# The hyperpolarisability of a one-electron atom from the 2n+1 theorem

## Model and conventions

One electron moves around a point nucleus of charge $Z$, held fixed at the origin, in a uniform static electric field $F$ along $+z$. The treatment is nonrelativistic and leaves out spin. We use Hartree atomic units: lengths are in Bohr radii $a_0$, energies in hartrees $E_h$, and fields in $E_h/(ea_0)$, where $e$ is the elementary charge. The electron has charge $-1$ and the applied potential is $-Fz$, so

$$H=-\tfrac12\nabla^2-\frac Zr+Fz. \tag{1}$$

We follow the state that reduces to 1s at $F=0$. Its polarisability $\alpha$ and hyperpolarisability $\gamma$ are defined by

$$E=E_0-\tfrac12\alpha F^2-\tfrac1{24}\gamma F^4-\dots \tag{2}$$

Problem 2 shows that odd powers are absent. Every series in the field is a formal Rayleigh–Schrödinger series: an equation between two series means that their coefficients agree order by order, and no convergence is assumed.

Since $\partial H/\partial F=z$, the Hellmann–Feynman theorem gives the induced dipole moment, the expectation value of $-z$, as

$$\mu=-\frac{dE}{dF}=\alpha F+\tfrac16\gamma F^3+\dots \tag{3}$$

Finding $\gamma$ therefore means finding the fourth-order energy. At each prompt marked **Predict**, settle on an answer before reading on.

## Problem 1. Remove the nuclear charge

Write $E=\sum_n E_nF^n$. Find how $E_n$ depends on $Z$ without solving the Schrödinger equation.

**Solution.** Introduce the scaled position $\boldsymbol\rho=Z\mathbf r$. The kinetic energy becomes $-\tfrac12Z^2\nabla_\rho^2$, the Coulomb energy becomes $-Z^2/\rho$, and the field term becomes $(F/Z)\rho\cos\theta$, with $\theta$ measured from the $z$ axis.

> **Predict.** Two of the three terms carry the same power of $Z$. After that power is factored out, which combination of $F$ and $Z$ remains?

Factoring out $Z^2$ gives $H=Z^2h$, with

$$h=h_0+\lambda V,\qquad h_0=-\tfrac12\nabla_\rho^2-\frac1\rho,\qquad V=\rho\cos\theta,\qquad \lambda=\frac{F}{Z^3}. \tag{4}$$

The operator $h$ is the Hamiltonian of hydrogen in a field $\lambda$. Write its energy series as $\varepsilon=\sum_n\varepsilon_n\lambda^n$, where the $\varepsilon_n$ are pure numbers. Then $E=Z^2\varepsilon$, and

$$E_n=\varepsilon_n\,Z^{2-3n}. \tag{5}$$

In particular $E_2=\varepsilon_2/Z^4$ and $E_4=\varepsilon_4/Z^{10}$. One calculation for hydrogen thus serves for every $Z$.

## Problem 2. Set up the equations order by order

The unperturbed state is $\psi_0=e^{-\rho}/\sqrt\pi$, with $\varepsilon_0=-\tfrac12$. Expand the perturbed state as $\Psi=\sum_n\lambda^n\psi_n$, with real $\psi_n$ and intermediate normalisation, $\langle\psi_0|\psi_n\rangle=0$ for $n\ge1$. Derive the equations for the $\psi_n$ and show that the odd-order energies vanish.

**Solution.** Define $A=h_0-\varepsilon_0$, which is Hermitian and satisfies $A\psi_0=0$. Collecting the terms in $\lambda^n$ in $h\Psi=\varepsilon\Psi$ gives, for $n\ge1$,

$$A\psi_n=-V\psi_{n-1}+\sum_{k=1}^{n}\varepsilon_k\,\psi_{n-k}. \tag{6}$$

Take the scalar product with $\psi_0$. The left side vanishes, and the normalisation removes every term of the sum except $k=n$. Hence

$$\varepsilon_n=\langle\psi_0|V|\psi_{n-1}\rangle. \tag{7}$$

We require each $\psi_n$ to be finite at the origin and square-integrable. The 1s level is nondegenerate, so two such solutions of (6) differ by a multiple of $\psi_0$, and the normalisation fixes that multiple. The series is therefore unique.

> **Predict.** What does the inversion $\boldsymbol\rho\to-\boldsymbol\rho$ do to $h$? What does uniqueness then imply?

Inversion leaves $h_0$ and $\psi_0$ unchanged and reverses the sign of $V$. It turns the problem for $\lambda$ into the problem for $-\lambda$ and preserves the normalisation. By uniqueness, $\varepsilon(-\lambda)=\varepsilon(\lambda)$ and $\Psi(-\boldsymbol\rho;\lambda)=\Psi(\boldsymbol\rho;-\lambda)$. All odd $\varepsilon_n$ vanish, and $\psi_n$ has parity $(-1)^n$. The first three equations of (6) reduce to

$$A\psi_1=-V\psi_0, \tag{8a}$$

$$A\psi_2=-V\psi_1+\varepsilon_2\psi_0, \tag{8b}$$

$$A\psi_3=-V\psi_2+\varepsilon_2\psi_1. \tag{8c}$$

## Problem 3. Prove the 2n+1 theorem and use it

Equation (7) expresses $\varepsilon_4$ through $\psi_3$. Show that the functions up to $\psi_n$ determine the energy through order $2n+1$, and find a formula for $\varepsilon_4$ that contains no $\psi_3$.

**Solution.** Cut the series for the state after order $n$, and form the Rayleigh quotient:

$$\Phi_n=\sum_{k=0}^n\lambda^k\psi_k,\qquad R_n=\frac{\langle\Phi_n|h|\Phi_n\rangle}{\langle\Phi_n|\Phi_n\rangle}.$$

The omitted part $\delta=\Psi-\Phi_n$ begins at order $\lambda^{n+1}$.

> **Predict.** Does $R_n-\varepsilon$ contain a term linear in $\delta$?

It does not. Because $(h-\varepsilon)\Psi=0$ and $h$ is Hermitian, every term of $\langle\Psi-\delta|h-\varepsilon|\Psi-\delta\rangle$ that contains $\Psi$ vanishes. What remains is

$$R_n-\varepsilon=\frac{\langle\delta|h-\varepsilon|\delta\rangle}{\langle\Phi_n|\Phi_n\rangle}=O(\lambda^{2n+2}), \tag{9}$$

since the denominator begins with 1. Thus $R_n$ and $\varepsilon$ have the same coefficients through $\lambda^{2n+1}$. This is the 2n+1 theorem. The choice $n=1$ reaches third order, and $n=2$ reaches fifth order, so we take $n=2$.

Define the two integrals

$$S=\langle\psi_1|\psi_1\rangle,\qquad M=\langle\psi_1|V|\psi_2\rangle.$$

The numerator of $R_2-\varepsilon_0$ is $\langle\Phi_2|A+\lambda V|\Phi_2\rangle$. Matrix elements of $A$ vanish between functions of opposite parity and whenever one function is $\psi_0$. Matrix elements of $V$ vanish between functions of equal parity. The numerator is therefore

$$\lambda^2\big[\langle\psi_1|A|\psi_1\rangle+2\varepsilon_2\big]+\lambda^4\big[\langle\psi_2|A|\psi_2\rangle+2M\big].$$

The scalar products of (8a) with $\psi_1$ and of (8b) with $\psi_2$ give

$$\langle\psi_1|A|\psi_1\rangle=-\varepsilon_2,\qquad\langle\psi_2|A|\psi_2\rangle=-M. \tag{10}$$

In the denominator the cross terms vanish by parity or by the normalisation. Hence

$$R_2=\varepsilon_0+\frac{\varepsilon_2\lambda^2+M\lambda^4}{1+S\lambda^2+\langle\psi_2|\psi_2\rangle\lambda^4}.$$

Expanding the denominator and reading off the coefficient of $\lambda^4$ gives

$$\varepsilon_4=M-\varepsilon_2S. \tag{11}$$

> **Predict.** What are the signs of the two terms in (11)?

Since $\psi_0$ is the nondegenerate ground state, $A$ has a positive expectation value in any nonzero function orthogonal to it. Equation (10) then gives $\varepsilon_2<0$ and $M<0$. The first term of (11) is negative and the second is positive, so the sign of $\varepsilon_4$ depends on their sizes.

## Problem 4. Turn the differential equations into algebra

Put $\psi_n=f_n\psi_0$. Find how $A$ acts on the factor $f_n$, apply the result to $\rho^kP_l(\cos\theta)$, where $P_l$ is a Legendre polynomial, and evaluate the averages of powers of $\rho$ in the 1s state.

**Solution.** By the product rule and $A\psi_0=0$,

$$A(f\psi_0)=-\tfrac12\psi_0\nabla_\rho^2f-\nabla_\rho f\cdot\nabla_\rho\psi_0.$$

The gradient of $\psi_0$ is $-\psi_0$ times the radial unit vector, so

$$A(f\psi_0)=\psi_0\,Df,\qquad D=-\tfrac12\nabla_\rho^2+\frac{\partial}{\partial\rho}. \tag{12}$$

> **Predict.** Does $D$ change $l$? If $Df$ is to be a polynomial of degree $m$ in $\rho$, what degree should a polynomial $f$ have?

The Laplacian of $\rho^kP_l$ is $[k(k+1)-l(l+1)]\rho^{k-2}P_l$. Therefore

$$D(\rho^kP_l)=\Big\{k\rho^{k-1}-\tfrac12\big[k(k+1)-l(l+1)\big]\rho^{k-2}\Big\}P_l. \tag{13}$$

The operator preserves $l$ and lowers the highest power by one. For a source of degree $m$ we try a polynomial of degree $m+1$ and fix its coefficients from the highest power downwards.

From here on, single brackets denote the 1s average, $\langle f\rangle=\int f\,\psi_0^2\,d^3\rho$. The radial averages are

$$\langle\rho^k\rangle=4\int_0^\infty\rho^{k+2}e^{-2\rho}\,d\rho=\frac{(k+2)!}{2^{k+1}}. \tag{14}$$

| $k$ | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|
| $\langle\rho^k\rangle$ | 3 | 7.5 | 22.5 | 78.75 | 315 | 1417.5 |

Because $\psi_0$ is spherical, the average of a radial factor times an angular factor is the product of the two averages. Orthogonality of the Legendre polynomials gives $\langle P_lP_{l'}\rangle=\delta_{ll'}/(2l+1)$. With $\cos^2\theta=\tfrac13+\tfrac23P_2$, it follows that

$$\langle\cos^2\theta\rangle=\tfrac13,\qquad\langle P_2\cos^2\theta\rangle=\tfrac2{15}.$$

## Problem 5. Find the first-order function

Solve (8a), and compute $\varepsilon_2$ and $S$.

**Solution.** In terms of $D$, the equation is $Df_1=-\rho\cos\theta$. The source has $l=1$ and degree one, so try $f_1=(a\rho+b\rho^2)\cos\theta$.

> **Predict.** The force on the electron points along $-z$. Should $f_1$ be positive or negative on the side $z>0$?

Equation (13) gives $D(\rho P_1)=P_1$ and $D(\rho^2P_1)=(2\rho-2)P_1$. Matching the terms in $\rho$ requires $2b=-1$, and matching the constant terms requires $a-2b=0$. Thus

$$f_1=-\left(\rho+\tfrac12\rho^2\right)\cos\theta. \tag{15}$$

This function is odd, so $\psi_1$ is orthogonal to $\psi_0$. It is negative for $z>0$: to first order, a positive field moves probability towards $-z$, in the direction of the force.

Introduce the abbreviation $g=\rho^2+\tfrac12\rho^3$, so that $Vf_1=-g\cos^2\theta$. Equation (7) and the definition of $S$ give

$$\varepsilon_2=-\tfrac13\langle g\rangle=-\tfrac13\left(\langle\rho^2\rangle+\tfrac12\langle\rho^3\rangle\right)=-\tfrac94,$$

$$S=\tfrac13\left(\langle\rho^2\rangle+\langle\rho^3\rangle+\tfrac14\langle\rho^4\rangle\right)=\tfrac{43}{8}.$$

Comparison of (2) with (5) yields the polarisability, $\alpha=-2\varepsilon_2/Z^4=9/(2Z^4)$. Of the three quantities in (11), $M$ remains to be found.

## Problem 6. Find the second-order function

Solve (8b) with the condition $\langle\psi_0|\psi_2\rangle=0$.

**Solution.** The equation is $Df_2=g\cos^2\theta-\tfrac94$.

> **Predict.** Which values of $l$ occur in $f_2$, and what is the highest power of $\rho$?

Since $\cos^2\theta=\tfrac13+\tfrac23P_2$, the source contains $l=0$ and $l=2$. It has degree three, so we try polynomials of degree four. With $f_2=u(\rho)+w(\rho)P_2$, the equation splits into

$$Du=\tfrac16\rho^3+\tfrac13\rho^2-\tfrac94,\qquad D(wP_2)=\left(\tfrac13\rho^3+\tfrac23\rho^2\right)P_2.$$

**The part with $l=2$.** Take $w=d_2\rho^2+d_3\rho^3+d_4\rho^4$. By (13), the three powers produce $2\rho$, $3\rho^2-3\rho$ and $4\rho^3-7\rho^2$, each multiplied by $P_2$. Matching from the top gives

$$4d_4=\tfrac13,\qquad 3d_3-7d_4=\tfrac23,\qquad 2d_2-3d_3=0.$$

Hence $d_4=\tfrac1{12}$, $d_3=\tfrac5{12}$ and $d_2=\tfrac58$.

**The part with $l=0$.** A term linear in $\rho$ is excluded, because $D\rho=1-1/\rho$ and nothing else in the equation can cancel $1/\rho$. Take $u=c_0+c_2\rho^2+c_3\rho^3+c_4\rho^4$. The constant produces zero, and the three powers produce $2\rho-3$, $3\rho^2-6\rho$ and $4\rho^3-10\rho^2$. Matching gives

$$4c_4=\tfrac16,\qquad 3c_3-10c_4=\tfrac13,\qquad 2c_2-6c_3=0,\qquad -3c_2=-\tfrac94.$$

> **Predict.** These are four equations for three unknowns. Why should they be consistent, and what fixes $c_0$?

The first three give $c_4=\tfrac1{24}$, $c_3=\tfrac14$ and $c_2=\tfrac34$. The fourth reads $-3c_2=\varepsilon_2$ and is satisfied. It expresses the same solvability condition as (7), namely that the source is orthogonal to $\psi_0$, and it confirms $\varepsilon_2=-\tfrac94$ without an integral.

The constant is fixed by the normalisation $\langle f_2\rangle=0$. The $P_2$ term averages to zero, so

$$c_0=-\left(\tfrac34\langle\rho^2\rangle+\tfrac14\langle\rho^3\rangle+\tfrac1{24}\langle\rho^4\rangle\right)=-\tfrac{81}{16}.$$

The second-order factor is therefore

$$f_2=-\tfrac{81}{16}+\tfrac34\rho^2+\tfrac14\rho^3+\tfrac1{24}\rho^4+\left(\tfrac58\rho^2+\tfrac5{12}\rho^3+\tfrac1{12}\rho^4\right)P_2(\cos\theta). \tag{16}$$

## Problem 7. Assemble the hyperpolarisability

Compute $M$ from (15) and (16). Then find $\varepsilon_4$ and $\gamma$ for general $Z$.

**Solution.** Using $Vf_1=-g\cos^2\theta$ and the angular averages of Problem 4,

$$M=\langle f_1Vf_2\rangle=-\tfrac13\langle gu\rangle-\tfrac2{15}\langle gw\rangle.$$

> **Predict.** The constant $c_0$ dropped out of the differential equation. Does it also drop out of $M$?

It does not: it contributes $c_0\langle Vf_1\rangle=c_0\varepsilon_2$. Equation (11) was derived with $\langle\psi_0|\psi_2\rangle=0$, so the value of $c_0$ that enforces this condition must be kept.

Both radial averages are combinations of $G_k=\langle g\rho^k\rangle=\langle\rho^{k+2}\rangle+\tfrac12\langle\rho^{k+3}\rangle$, which follow from (14):

| $k$ | 0 | 2 | 3 | 4 |
|---|---|---|---|---|
| $G_k$ | 6.75 | 61.875 | 236.25 | 1023.75 |

Inserting the coefficients of $u$ and $w$ gives

$$\langle gu\rangle=-\tfrac{81}{16}G_0+\tfrac34G_2+\tfrac14G_3+\tfrac1{24}G_4=\frac{7293}{64},$$

$$\langle gw\rangle=\tfrac58G_2+\tfrac5{12}G_3+\tfrac1{12}G_4=\frac{14235}{64}.$$

With their angular weights, these yield

$$M=-\frac{2431}{64}-\frac{1898}{64}=-\frac{4329}{64}.$$

The second term of (11) is $-\varepsilon_2S=\tfrac94\cdot\tfrac{43}{8}$. Adding it gives

$$\varepsilon_4=-\frac{4329}{64}+\frac{774}{64}=-\frac{3555}{64}. \tag{17}$$

The negative term is the larger in magnitude, which settles the sign left open in Problem 3. Restoring $Z$ by (5), and recalling that the fifth order vanishes, we have

$$E=-\frac{Z^2}{2}-\frac94\,\frac{F^2}{Z^4}-\frac{3555}{64}\,\frac{F^4}{Z^{10}}+O(F^6). \tag{18}$$

The convention (2) makes $\gamma=-24E_4$, so

$$\boxed{\;\alpha=\frac{9}{2Z^4},\qquad\gamma=\frac{10665}{8\,Z^{10}}\;} \tag{19}$$

For hydrogen, $\gamma$ = 1333.125 atomic units. Since $\gamma$ is positive, the cubic term of the dipole moment (3) points the same way as the linear term.

> **Predict.** Would the Rayleigh quotient built from $\psi_0+\lambda\psi_1$ have given the right sign at fourth order?

It would not. Dropping $\psi_2$ from the calculation in Problem 3 leaves $R_1=\varepsilon_0+\varepsilon_2\lambda^2/(1+S\lambda^2)$, whose $\lambda^4$ coefficient is the positive number $-\varepsilon_2S$. This agrees with (9), which for $n=1$ allows an error at order $\lambda^4$.

The scaled field $\lambda$ is varied in the figure, which holds for every $Z$ and compares $R_1$ and $R_2$, each with $\varepsilon_0+\varepsilon_2\lambda^2$ subtracted, with the fourth-order term $\varepsilon_4\lambda^4$. The curve from $R_2$ follows that term downwards, with the coefficient $\varepsilon_4$ = −55.5, and departs from it only at order $\lambda^6$. The curve from $R_1$ bends the opposite way, with the coefficient $-\varepsilon_2S$ = 12.1, because it lacks the negative contribution $M$ that $\psi_2$ supplies.

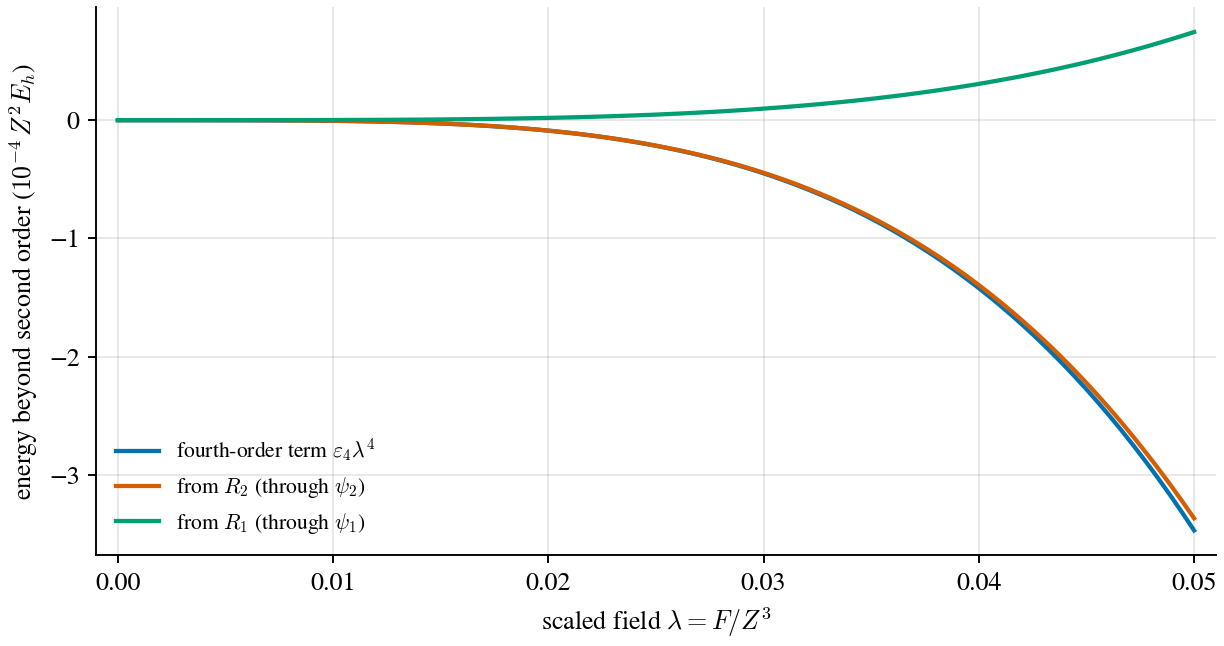

## Problem 8. Check the result through the third-order function

Compute $\varepsilon_4=\langle Vf_3\rangle$ directly from (7) and (8c), and compare it with (17).

**Solution.** Equation (8c) becomes $Df_3=-\rho\cos\theta\,f_2+\varepsilon_2f_1$. The identity $\cos\theta\,P_2=\tfrac25P_1+\tfrac35P_3$ shows that the source contains $l=1$ and $l=3$.

> **Predict.** Are both parts needed for the energy?

The $l=3$ part drops out of $\langle Vf_3\rangle$, because $V$ is proportional to $P_1$. Write the $l=1$ part as $p(\rho)\cos\theta$. The radial factor of its source is

$$s=-\rho\left(u+\tfrac25w\right)+\tfrac94\left(\rho+\tfrac12\rho^2\right)=\left(\tfrac{81}{16}+\tfrac94\right)\rho+\tfrac98\rho^2-\rho^3-\tfrac5{12}\rho^4-\tfrac3{40}\rho^5.$$

Put $s=\sum_js_j\rho^j$ and $p=\sum_{k=1}^6p_k\rho^k$. Matching the coefficient of $\rho^j$ by means of (13) gives

$$p_{j+1}=\frac{s_j}{j+1}+\frac{j+4}{2}\,p_{j+2}.$$

Starting from $p_7=0$ and running from $j=5$ down to $j=0$, we obtain

$$p=-\left(\tfrac{25}{16}\rho+\tfrac{25}{32}\rho^2+\tfrac{71}{40}\rho^3+\tfrac{43}{60}\rho^4+\tfrac2{15}\rho^5+\tfrac1{80}\rho^6\right).$$

The averages (14) then give

$$\varepsilon_4=\tfrac13\langle\rho\,p\rangle=-\frac13\cdot\frac{10665}{64}=-\frac{3555}{64},$$

in agreement with (17). The agreement also follows from (8a), (8c) and the Hermiticity of $A$:

$$\langle\psi_0|V|\psi_3\rangle=-\langle A\psi_1|\psi_3\rangle=-\langle\psi_1|A\psi_3\rangle=M-\varepsilon_2S.$$

## Problem 9. Apply the result to Be³⁺ in its 1s state

The ion Be³⁺ has one electron and $Z$ = 4. Use the model (1), with a fixed point nucleus and a nonrelativistic electron.

1. Find $\alpha$ and $\gamma$ in atomic units and in SI units.
2. Find the second- and fourth-order energy shifts, and the linear and cubic dipole moments, in a field of 100 V/nm.
3. Find the field at which the ratio of the fourth-order to the second-order shift equals 0.01.

> **Predict.** Relative to hydrogen, which coefficient falls by the larger factor? By what factor must the field grow to give the same ratio of the two shifts?

**Solution, part 1.** By (19), $\alpha$ is smaller than in hydrogen by the factor $Z^4$ = 256, and $\gamma$ by the larger factor $Z^{10}$ = 1.05 × 10⁶. Each term of (2) is an energy, so the atomic unit of $\alpha$ is $e^2a_0^2/E_h$ and that of $\gamma$ is $e^4a_0^4/E_h^3$. For Be³⁺ this gives:

| Quantity | Atomic units | SI units |
|---|---|---|
| $\alpha$ | 0.01758 | 2.898 × 10⁻⁴³ C m²/V |
| $\gamma$ | 0.001271 | 7.927 × 10⁻⁶⁸ C m⁴/V³ |

**Part 2.** The atomic unit of field is 514.2 V/nm. The given field is therefore $F$ = 0.1945 in atomic units, and the expansion parameter is $\lambda=F/Z^3$ = 0.00304. Equations (2) and (3) give:

| Term | Value |
|---|---|
| Second-order shift, $-\tfrac12\alpha F^2$ | −9.04 meV |
| Fourth-order shift, $-\tfrac1{24}\gamma F^4$ | −0.00206 meV |
| Linear dipole moment, $\alpha F$ | 0.00342 $ea_0$ |
| Cubic dipole moment, $\tfrac16\gamma F^3$ | 1.56 × 10⁻⁶ $ea_0$ |

Both shifts lower the energy. Their ratio is

$$\eta=\frac{\gamma F^2}{12\alpha}=\frac{\varepsilon_4}{\varepsilon_2}\lambda^2=\frac{395}{16}\,\frac{F^2}{Z^6}, \tag{20}$$

which equals 2.28 × 10⁻⁴ at this field. The ratio of the cubic to the linear dipole moment is $\gamma F^2/(6\alpha)=2\eta$, here 4.56 × 10⁻⁴. The factor 2 arises because differentiation multiplies the quartic term of the energy by 4 and the quadratic term by 2.

**Part 3.** Solving (20) for the field gives

$$F=Z^3\sqrt{\frac{\varepsilon_2}{\varepsilon_4}\,\eta}.$$

The ratio $\eta$ = 0.01 corresponds to $\lambda$ = 0.0201, whatever the nuclear charge. In hydrogen this is a field of 10.3 V/nm. In Be³⁺, with $\gamma$ = 0.001271 atomic units, the same ratio requires a field larger by the factor $Z^3$ = 64, namely 662 V/nm.